# The DMRG-SCF orbital gradient and non-redundant active rotations

## 1. Premises

DMRG-SCF, the self-consistent-field form of the density matrix renormalisation group, minimises the energy with respect to both a matrix product state (MPS) and the orbitals in which it is written. Take real orthonormal orbitals $\phi_p$, a real normalised state $\Psi$, and the spin-free electronic Hamiltonian at fixed nuclei,

$$\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,\hat e_{pqrs},$$

with $\hat E_{pq}=\sum_\sigma c^\dagger_{p\sigma}c_{q\sigma}$ and $\hat e_{pqrs}=\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps}$. The integrals are in chemists' notation, with $h_{pq}=h_{qp}$ and $(pq|rs)=(qp|rs)=(rs|pq)$.

The density matrices $\gamma_{pq}=\langle\hat E_{pq}\rangle$ and $\Gamma_{pqrs}=\langle\hat e_{pqrs}\rangle$ obey $\gamma_{pq}=\gamma_{qp}$ and $\Gamma_{pqrs}=\Gamma_{rspq}=\Gamma_{qpsr}$. The energy is

$$E=\sum_{pq}\gamma_{pq}h_{pq}+\frac12\sum_{pqrs}\Gamma_{pqrs}(pq|rs).\tag{1}$$

The complete active space (CAS) contains all states of given electron number and spin projection $S_z$ with the inactive orbitals doubly occupied and the virtual orbitals empty. For $M$ ordered active orbitals, an MPS has the active part

$$|\Psi\rangle=\sum_{n_1\dots n_M}A_1^{n_1}A_2^{n_2}\cdots A_M^{n_M}\,|n_1\dots n_M\rangle,\qquad n_k\in\{0,\uparrow,\downarrow,2\}.$$

Here $A_k^{n_k}$ is a $D_{k-1}\times D_k$ matrix, $D_0=D_M=1$, and $D$ is the largest bond dimension $D_k$. Each bond state carries a fixed electron number and $S_z$, so the MPS lies in the CAS. Cutting bond $k$ writes $\Psi$ as a sum of $D_k$ products, so its Schmidt rank there is at most $D_k$.

## 2. The orbital gradient

Rotate the orbitals with a real antisymmetric matrix $\kappa$, using the convention

$$\tilde\phi_p=\sum_q\phi_q\,(e^{-\kappa})_{qp}=\phi_p+\sum_q\kappa_{pq}\phi_q+O(\kappa^2).$$

The independent parameters are the $\kappa_{pq}$ with $p>q$. Define $g_{pq}=\partial E/\partial\kappa_{pq}$ at $\kappa=0$, with the tensors $A_k$ held fixed.

> **Predict.** Which factors in (1) change, and how many equal contributions does each sum give?

The rotated orbitals are orthonormal and the expansion coefficients are unchanged, so $\gamma$ and $\Gamma$ stay fixed. The integrals change through each of their indices. To first order,

$$\delta h_{pr}=\sum_q\left(\kappa_{pq}h_{qr}+\kappa_{rq}h_{pq}\right).$$

The symmetry of $\gamma$ makes these two contributions equal in (1). Likewise, the first index of $(pr|st)$ contributes $\sum_q\kappa_{pq}(qr|st)$, and the symmetries of $\Gamma$ turn the other three contributions into this one. Four equal terms times the prefactor $1/2$ give

$$\delta E=2\sum_{pq}\kappa_{pq}F_{pq},\qquad F_{pq}=\sum_r\gamma_{pr}h_{qr}+\sum_{rst}\Gamma_{prst}(qr|st),\tag{2}$$

where $F$ is the generalised Fock matrix. Each parameter occurs twice, as $\kappa_{pq}$ and as $\kappa_{qp}=-\kappa_{pq}$. Hence

$$\boxed{g_{pq}=2\,(F_{pq}-F_{qp}).}\tag{3}$$

The convention $e^{+\kappa}$ reverses the sign.

> **Predict.** Does reoptimising the tensors at each $\kappa$ add a term to (3)?

Suppose the optimal tensors depend differentiably on $\kappa$. The chain rule adds $(\partial E/\partial A)(dA/d\kappa_{pq})$, which vanishes because $\partial E/\partial A=0$ at the optimum. Thus (3) is also the gradient of the optimised energy.

## 3. Active rotations in the complete active space

Call a rotation *redundant* if it maps the set of trial states onto itself, so that the optimised energy cannot depend on it. To examine this, introduce

$$\hat T_{pq}=\hat E_{pq}-\hat E_{qp},\qquad\hat\kappa=\sum_{p>q}\kappa_{pq}\hat T_{pq}.$$

Since $[\hat\kappa,c^\dagger_{p\sigma}]=\sum_q c^\dagger_{q\sigma}\kappa_{qp}$, the rotated state is $e^{-\hat\kappa}\Psi$, with energy $\langle\Psi|e^{\hat\kappa}\hat He^{-\hat\kappa}|\Psi\rangle$. Differentiating and using $\hat T_{pq}^\dagger=-\hat T_{pq}$ gives a second form of the gradient:

$$g_{pq}=\langle\Psi|[\hat T_{pq},\hat H]|\Psi\rangle=-2\langle\Psi|\hat H\hat T_{pq}|\Psi\rangle.$$

Let $p$ and $q$ both be active. Then $\hat T_{pq}\Psi$ lies in the CAS, and antisymmetry makes it orthogonal to the real state $\Psi$. With $\hat P$ the projector onto the CAS, we may therefore write

$$g_{pq}=-2\langle\rho|\hat T_{pq}|\Psi\rangle,\qquad|\rho\rangle=(\hat P\hat H-E)|\Psi\rangle.\tag{4}$$

> **Predict.** What does (4) give for an eigenvector of the CAS problem?

Its residual $\rho$ is zero, so every active–active gradient vanishes. These rotations are also redundant, since $e^{-\hat\kappa}$ with active indices maps the CAS onto itself.

## 4. Active rotations at finite bond dimension

> **Predict.** Rotate a doubly occupied orbital 1 into an empty orbital 2 by $\kappa_{21}=\theta$. What happens to the Schmidt rank between them?

The new orbital is $\phi_1\cos\theta-\phi_2\sin\theta$. With creation operators ordered as $1{\uparrow},1{\downarrow},2{\uparrow},2{\downarrow}$, the state $|2,0\rangle$ becomes

$$\cos^2\theta\,|2,0\rangle-\sin\theta\cos\theta\,\big(|{\uparrow},{\downarrow}\rangle-|{\downarrow},{\uparrow}\rangle\big)+\sin^2\theta\,|0,2\rangle.$$

The four left states are orthogonal, as are the four right states. The rank has risen from 1 to 4 whenever $\sin2\theta\ne0$. A set of states with restricted bond dimensions therefore need not be invariant under active rotations.

Now let $\Psi$ minimise the energy over the MPS set. Let $\hat\Pi$ project onto its tangent space, spanned by the derivatives $\partial\Psi$ with respect to the allowed tensor entries.

> **Predict.** How much of the residual does this minimisation remove?

Stationarity of $\langle\Psi|\hat H|\Psi\rangle/\langle\Psi|\Psi\rangle$ gives $2\langle\partial\Psi|\rho\rangle=0$ for each entry. Thus $\hat\Pi\rho=0$, while the component outside the tangent space can survive. Inserting $\rho=(1-\hat\Pi)\rho$ in (4) gives

$$\boxed{g_{pq}=-2\langle\rho|(1-\hat\Pi)\hat T_{pq}|\Psi\rangle.}\tag{5}$$

By the Cauchy–Schwarz inequality,

$$|g_{pq}|\le2\,\|\rho\|\,\|(1-\hat\Pi)\hat T_{pq}\Psi\|.$$

A nonzero active–active gradient thus requires both a nonzero residual and a rotation that leaves the tangent space. If the bonds are large enough to represent every CAS state, the minimiser is an eigenvector and the gradient vanishes.

For smaller bonds the overlap (5) can be nonzero. A small step against the gradient then lowers the energy below the minimum in the old orbitals, so the rotation is non-redundant. Stationarity with respect to all orbital rotations consequently imposes $F_{pq}=F_{qp}$ on active pairs as a separate condition.

## 5. Illustration: the full π space of a long polyene

### Model and optimal MPS

Take a Hubbard model of a polyene with $L$ double bonds, called cells. Cell $j$ has orthonormal carbon orbitals $u_j$ and $v_j$. All $2L$ orbitals are active and hold $2L$ electrons, so every rotation is active–active.

The nonzero one-electron integrals are $-t_1$ between $u_j$ and $v_j$, and $-t_2$ between $v_j$ and $u_{j+1}$. The nonzero two-electron integrals are the on-site repulsions $U$. We assume the model parameters $t_1=$ 2.5 eV, $t_2=$ 2.0 eV and $U=$ 5.0 eV.

Use the bonding and antibonding orbitals

$$b_j=\frac{u_j+v_j}{\sqrt2},\qquad a_j=\frac{u_j-v_j}{\sqrt2},$$

ordered $b_1,a_1,b_2,a_2,\dots$ Choose bond dimension 1 between cells, with two electrons and $S_z=0$ in each cell. Inside a cell choose bond dimension 2, with $b_j$ empty or doubly occupied. This set, with $D=2$, consists of the products

$$|\Psi\rangle=\bigotimes_j\left(\cos\chi_j\,|b_j^2\rangle-\sin\chi_j\,|a_j^2\rangle\right).$$

Hopping between cells changes their electron numbers, so its expectation value is zero. Within a cell, $h_{bb}=-t_1$, $h_{aa}=t_1$ and $(bb|bb)=(aa|aa)=(ab|ab)=U/2$. The energy per cell is therefore

$$\varepsilon=\frac U2-2t_1\cos2\chi-\frac U2\sin2\chi.$$

With $\Omega=\sqrt{16t_1^2+U^2}$, its minimum is $\varepsilon_0=(U-\Omega)/2$, reached at $\cos2\chi=4t_1/\Omega$ and $\sin2\chi=U/\Omega$. The matrix $\gamma$ is diagonal, with occupations $n_b=2\cos^2\chi$ and $n_a=2\sin^2\chi$.

### Gradient

> **Predict.** For $p$ and $q$ in different cells, does the two-electron part of $F_{pq}$ contribute?

A nonzero $(qr|st)$ requires $r,s,t$ to lie in the cell of $q$. Then $\hat e_{prst}$ moves an electron between cells, so $\Gamma_{prst}=0$. Equations (2) and (3) reduce to

$$g_{pq}=2(n_p-n_q)h_{pq}.$$

Pairs of equal occupation have zero gradient. For the neighbouring bonding–antibonding pairs, $h_{a_{j+1}b_j}=-t_2/2$ and $h_{b_{j+1}a_j}=t_2/2$. Since $n_b-n_a=2\cos2\chi$,

$$g_{a_{j+1}b_j}=g_{b_{j+1}a_j}=g=2t_2\cos2\chi=\frac{8t_1t_2}{\Omega}.\tag{6}$$

This gradient is nonzero although the tensors are optimal.

### A finite step

Set $\kappa_{a_{j+1}b_j}=\kappa_{b_{j+1}a_j}=x$ for all $j$, keeping $\chi$ fixed. In the site basis, $\kappa$ equals $xK$ on the $u$ sites and $-xK$ on the $v$ sites. The nonzero elements of $K$ are $K_{j+1,j}=1$ and $K_{j,j+1}=-1$. The two sets of sites thus rotate by $R=e^{-xK}$ and $R^{\mathsf T}$, and the density matrix element between $u_i$ and $v_k$ becomes $\cos2\chi\,(R^2)_{ik}$.

For the repulsion on site $u_i$, put $w_j=R_{ij}^2$, so that $\sum_jw_j=1$. Two electrons from pair $j$ occupy that site with probability $w_j^2(\cos\chi-\sin\chi)^2/4$. Electrons from different pairs contribute $\sum_{j\ne k}w_jw_k/4$, with no spin-flip term because each pair has definite $S_z$. The double occupancy is therefore $(1-\sin2\chi\sum_jw_j^2)/4$. Adding the $v$ sites and the hopping gives

$$E(x)=\frac{LU}2-2\cos2\chi\Big[t_1\sum_j(R^2)_{jj}+t_2\sum_j(R^2)_{j+1,j}\Big]-\frac U2\sin2\chi\sum_{ij}R_{ij}^4.$$

Let $L\to\infty$. The series for $R$ converges uniformly in $L$, and each term feels the ends within a fixed number of cells, so the ends drop out of $E/L$. In the interior, $K$ is a unit shift minus its inverse. The Bessel generating function $e^{y(z-1/z)}=\sum_mJ_m(2y)z^m$ then gives $R_{j+m,j}=J_m(-2x)$, and

$$\varepsilon(x)=\frac U2-2\cos2\chi\,\big[t_1J_0(4x)-t_2J_1(4x)\big]-\frac U2\sin2\chi\sum_{m=-\infty}^{\infty}J_m(2x)^4.\tag{7}$$

> **Predict.** Use (6) to find the slope of (7) at $x=0$. Which sign of $x$ lowers the energy?

Each cell adds two rotated pairs, so the slope must be $2g$, and $x$ must be negative. Expanding (7) confirms this:

$$\varepsilon(x)=\varepsilon_0+2gx+2\Omega x^2+O(x^3).$$

The quadratic is lowest at the Newton step $x_*=-g/(2\Omega)$. For the assumed model parameters the results are:

| Quantity | Value |
|---|---|
| Occupation $n_b$ | 1.89 |
| Occupation $n_a$ | 0.106 |
| Gradient $g$ | 3.58 eV/rad |
| Step $x_*$ | −0.160 rad |
| Energy per cell $\varepsilon_0$ | -3.090 eV |
| Energy per cell $\varepsilon(x_*)$ from (7) | -3.623 eV |

The step lowers the model's energy by 0.533 eV per double bond, while the state remains an MPS with $D=2$ in the rotated orbitals. Its energy lies below the minimum over the original MPS set, so the active rotation has carried the state out of that set and is non-redundant.

The energy per cell $\varepsilon(x)$ from (7) is plotted with its quadratic expansion for $t_1=$ 2.5 eV, $t_2=$ 2.0 eV and $U=$ 5.0 eV, with $\chi$ held at its optimum for $x=0$. Although the tensors are optimal there, the curve crosses $\varepsilon_0$ with the nonzero slope $2g$ and falls below it for small negative $x$. The quadratic slightly overestimates the depth of the well, but the Newton step $x_*$ lands close to the minimum of the full curve.

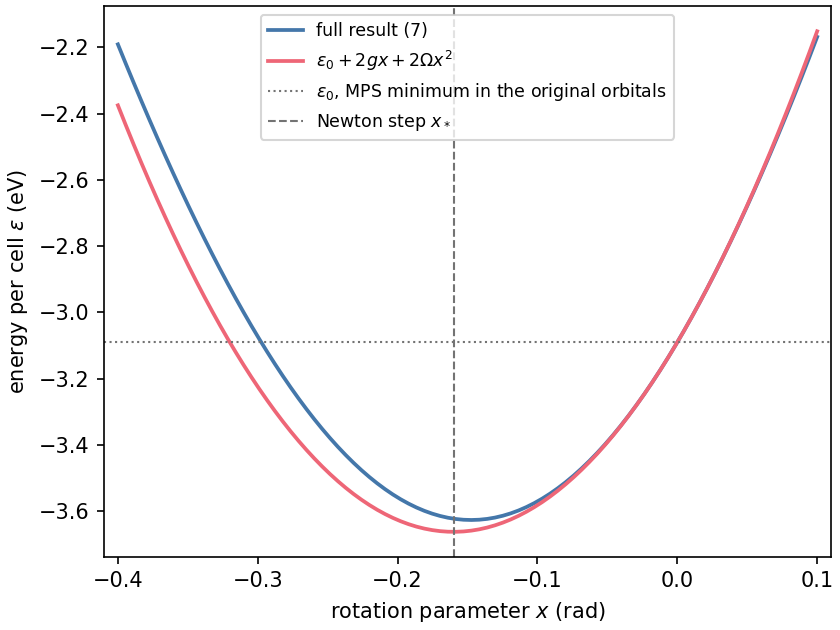

